# Range bound for a Gaussian pulse on a uniform background

A single-photon avalanche diode (SPAD) sensor records photon arrival times $t_i$, measured from the emission of each laser pulse and accumulated over many pulses. The target at distance $d$ returns light after $\tau=2d/c$, with the path in vacuum. The recorded times form a Poisson process with rate

$$\lambda_\tau(t)=f(t-\tau)+b,\qquad f(t)=\frac{N}{\sqrt{2\pi}\,s}\,e^{-t^2/2s^2}.$$

Here $N$ is the expected number of signal counts, $s$ is the standard deviation of the total timing response (not its full width at half maximum), and $b\ge 0$ is the accumulated background in counts per unit time. All three are known; $\tau$ is the unknown. Times are recorded in a finite window $W$.

**Claim.** Every unbiased range estimator $\hat d$ satisfies

$$\operatorname{Var}\hat d\;\ge\;\frac{(c/2)^2}{I},\qquad I=\int_{-\infty}^{\infty}\frac{f'(t)^2}{f(t)+b}\,dt .$$

The right-hand side gives the bound $\sigma_d=c/(2\sqrt I)$ on the standard deviation, with the limits

$$\sigma_d=\frac{cs}{2\sqrt N}\quad(b=0),\qquad \sigma_d\simeq\frac{c}{2N}\sqrt{4\sqrt\pi\,b\,s^3}\quad(b\gg f(0)).$$

Since $\hat\tau=2\hat d/c$ is unbiased for $\tau$, it suffices to show $\operatorname{Var}\hat\tau\ge 1/I$.

## Route 1: the slope of the log-likelihood

With $\Lambda=\int_W\lambda_\tau\,dt$, the probability density of $n$ ordered times is

$$p_\tau=e^{-\Lambda}\prod_{i=1}^{n}\lambda_\tau(t_i).$$

Its logarithmic slope, the score, is

$$S=\partial_\tau\ln p_\tau=\sum_i h(t_i)-\partial_\tau\Lambda,\qquad h=\frac{\partial_\tau\lambda_\tau}{\lambda_\tau}.$$

**Predict:** what is the mean of $S$?

Given $n$, the unordered times are independent with density $\lambda_\tau/\Lambda$. Write $\langle\cdot\rangle$ for an average over that density. The sum has mean $\Lambda\langle h\rangle=\int_W\partial_\tau\lambda_\tau\,dt=\partial_\tau\Lambda$, so $E[S]=0$.

For the variance, first hold $n$ fixed:

$$E\Big[\big(\textstyle\sum_i h(t_i)\big)^2\Big|\,n\Big]=n\langle h^2\rangle+n(n-1)\langle h\rangle^2 .$$

**Predict:** which term survives after averaging over $n$ and subtracting the squared mean?

A Poisson number has $E[n]=\Lambda$ and $E[n(n-1)]=\Lambda^2$. The second term cancels the squared mean, leaving

$$\operatorname{Var}S=\Lambda\langle h^2\rangle=\int_W\frac{(\partial_\tau\lambda_\tau)^2}{\lambda_\tau}\,dt=I_W\le I .$$

The inequality holds because the integrand is nonnegative and $W$ is part of the full line. A shift of the integration variable removes $\tau$ from the full-line integral.

Now differentiate the condition $E[\hat\tau]=\tau$ under the expectation. This gives $E[\hat\tau S]=1$, and since $E[S]=0$, the covariance of $\hat\tau$ and $S$ is 1. The Cauchy–Schwarz inequality then gives

$$1\le\operatorname{Var}\hat\tau\;I_W\quad\Longrightarrow\quad\operatorname{Var}\hat\tau\ge\frac1{I_W}\ge\frac1I .$$

### The two limits

Use $f'=-tf/s^2$. Without background,

$$I=\frac1{s^4}\int_{-\infty}^{\infty}t^2f\,dt=\frac{N}{s^2}.$$

**Predict:** if $b$ dominates the denominator, which integral remains?

Replacing $f+b$ by $b$ gives

$$I_b=\frac1b\int_{-\infty}^{\infty}f'^2\,dt=\frac{N^2}{2\pi b s^6}\int_{-\infty}^{\infty}t^2e^{-t^2/s^2}\,dt=\frac{N^2}{4\sqrt\pi\,b\,s^3}.$$

Because $b\le f+b\le b+f(0)$,

$$\frac{I_b}{1+f(0)/b}\le I\le I_b ,$$

so $I/I_b\to1$ as $f(0)/b\to0$. Inserting $N/s^2$ and $I_b$ into $c/(2\sqrt I)$ gives the two stated limits.

## Route 2: telling two nearby distances apart

This route compares delay $\tau$ with delay $\tau+\delta$, where $\delta\ne0$. Write $\lambda_0,\lambda_1$ for the two rates, $\Lambda_0,\Lambda_1$ for their integrals over $W$, and $E_0,E_1$ for the two expectations. The likelihood ratio is

$$R=e^{\Lambda_0-\Lambda_1}\prod_i\frac{\lambda_1(t_i)}{\lambda_0(t_i)} .$$

Weighting by $R$ turns $E_0$ into $E_1$, so $E_0[R]=1$.

**Predict:** what is $E_0[(\hat\tau-\tau)(R-1)]$?

It is $E_1[\hat\tau-\tau]-E_0[\hat\tau-\tau]=\delta-0=\delta$. Cauchy–Schwarz gives

$$\delta^2\le\operatorname{Var}\hat\tau\,\big(E_0[R^2]-1\big).$$

The second moment follows by summing over the number of counts:

$$E_0[R^2]=e^{2\Lambda_0-2\Lambda_1}\sum_{n=0}^{\infty}\frac{e^{-\Lambda_0}}{n!}\left(\int_W\frac{\lambda_1^2}{\lambda_0}dt\right)^{n}
=\exp\int_W\frac{(\lambda_1-\lambda_0)^2}{\lambda_0}\,dt .$$

Extending this integral of a nonnegative function to the full line cannot lower it. Hence

$$\operatorname{Var}\hat\tau\ge\frac{\delta^2}{e^{J(\delta)}-1},\qquad J(\delta)=\int_{-\infty}^{\infty}\frac{[f(t-\delta)-f(t)]^2}{f(t)+b}\,dt .$$

**Predict:** what happens to $J/\delta^2$ as the two distances merge?

The difference quotient tends to $-f'(t)$, so the integrand of $J/\delta^2$ tends to that of $I$. To exchange limit and integral, set $u=t/s$ and take $|\delta|\le s$. By the mean value theorem, the integrand is at most a constant times

$$(|u|+1)^2e^{-u^2/2+2|u|},$$

which is integrable and independent of $\delta$. Dominated convergence gives $J/\delta^2\to I$. Since $J\to0$, also $(e^J-1)/J\to1$, and the bound becomes $\operatorname{Var}\hat\tau\ge1/I$.

### The two limits, from overlaps

Here the Gaussian overlaps give $J$ before any derivative is taken. For $b=0$, expanding the square yields

$$J=\int_{-\infty}^{\infty}\frac{f(t-\delta)^2}{f(t)}dt-N=N\left(e^{\delta^2/s^2}-1\right),\qquad \frac{J}{\delta^2}\to\frac N{s^2}.$$

With $b$ alone in the denominator,

$$J_b=\frac{N^2}{\sqrt\pi\,b\,s}\left(1-e^{-\delta^2/4s^2}\right),\qquad \frac{J_b}{\delta^2}\to\frac{N^2}{4\sqrt\pi\,b\,s^3}.$$

The bounds $b\le f+b\le b+f(0)$ give $J_b/(1+f(0)/b)\le J\le J_b$. Dividing by $\delta^2$, letting $\delta\to0$ and then $f(0)/b\to0$ gives the background limit. Both forms of $\sigma_d$ follow again.

## Put in the numbers

Take $s=$ 100 ps and $N=$ 100. Darkness means $b=0$ here, with dark counts also set to zero.

**Predict:** is the range bound $cs$, $cs/2$, or smaller?

The factor $1/(2\sqrt N)$ makes it smaller: $\sigma_d=$ 1.50 mm.

For nonzero background, the substitution $u=t/s$ gives

$$I=\frac N{s^2}\int_{-\infty}^{\infty}\frac{u^2\varphi(u)^2}{\varphi(u)+\beta}\,du,\qquad \varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\quad\beta=\frac{bs}{N}.$$

Two prescribed backgrounds show the change of regime:

| $b$ (counts/ns) | Full bound $\sigma_d$ (mm) | Zero-background form (mm) | Dominant-background form (mm) |
|---:|---:|---:|---:|
| 0 | 1.50 | 1.50 | 0 |
| 100 | 2.12 | 1.50 | 1.26 |
| 10⁴ | 12.8 | 1.50 | 12.6 |

The full bound is never below either limiting form, because $f+b\ge f$ and $f+b\ge b$ imply $I\le N/s^2$ and $I\le I_b$. In the last row, the inequality for $I/I_b$ limits the ratio of the full bound to the background form to at most 1.020.

The two limiting forms cross at $b=N/(4\sqrt\pi\,s)=$ 141 counts/ns, and around this crossing the full bound lies visibly above both. The plot shows all three against $b$, with $s=$ 100 ps and $N=$ 100 held fixed. Toward low background the full bound settles onto the flat zero-background form, and toward high background it joins the rising dominant-background form.

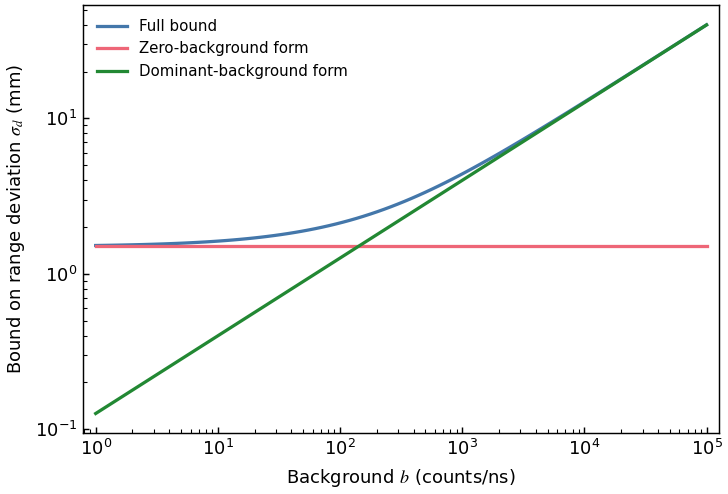

**Predict:** what does a fourfold $N$ do at fixed $s$ and $b$?

The zero-background form falls by a factor of 2, since it varies as $N^{-1/2}$. The dominant-background form falls by a factor of 4, since it varies as $N^{-1}$.

## What each route assumes

**Both routes** assume Poisson counts without dead time or afterpulsing, a Gaussian response, a uniform background, known $N$, $s$ and $b$, and an unbiased estimator of finite variance. Both use the Cauchy–Schwarz inequality.

**Route 1** also assumes that $\hat\tau$ is unbiased throughout a neighbourhood of $\tau$, and that its expectation may be differentiated under the integral over the data.

**Route 2** needs unbiasedness at $\tau$ and at a sequence of other delays converging to $\tau$. It does not differentiate the estimator's expectation. It requires a finite $E_0[R^2]$, which the finite $J$ supplies, and the limit $J/\delta^2\to I$, which the integrable bound establishes.